Let $\psi$ be the 2s orbital of one electron in a model atom, solved numerically and normalized to 1. Its smooth pseudo partner $\phi$ equals $\psi$ beyond $r_c=2$ bohr. How large is $N=\int|\phi|^2\,d^3r$, taken over all space?

Subtract $N$ from $\int|\psi|^2\,d^3r=1$. Everything beyond $r_c$ cancels, and for these spherical densities

$$1-N=\int_0^{r_c}a(r)\,dr,\qquad a=4\pi r^2\left(|\psi|^2-|\phi|^2\right).$$

So a norm over all space is fixed by what happens inside the sphere. In particular, $N=1$ requires the positive and negative areas of $a$ to cancel.

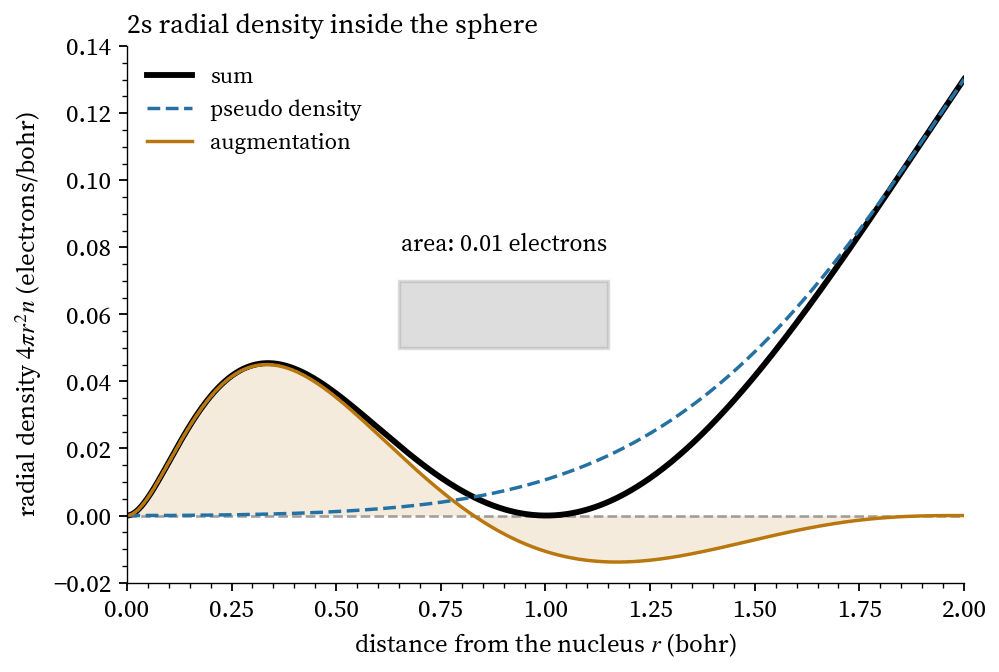

The orange curve is $a(r)$. Use the grey rectangle as a unit of charge: how many would fill the shaded hump above zero, and how many the shallow trough below? The hump wins, and the difference is a little more than one rectangle. Hence $N$ falls short of 1 by slightly over one per cent.

This decides how $\phi$ must be normalized. Scaling it to $N=1$ would multiply its density everywhere by $1/N$, including the region beyond 2 bohr where it was already exact. The condition that leaves the outer density right is $N+\int_0^{r_c}a\,dr=1$.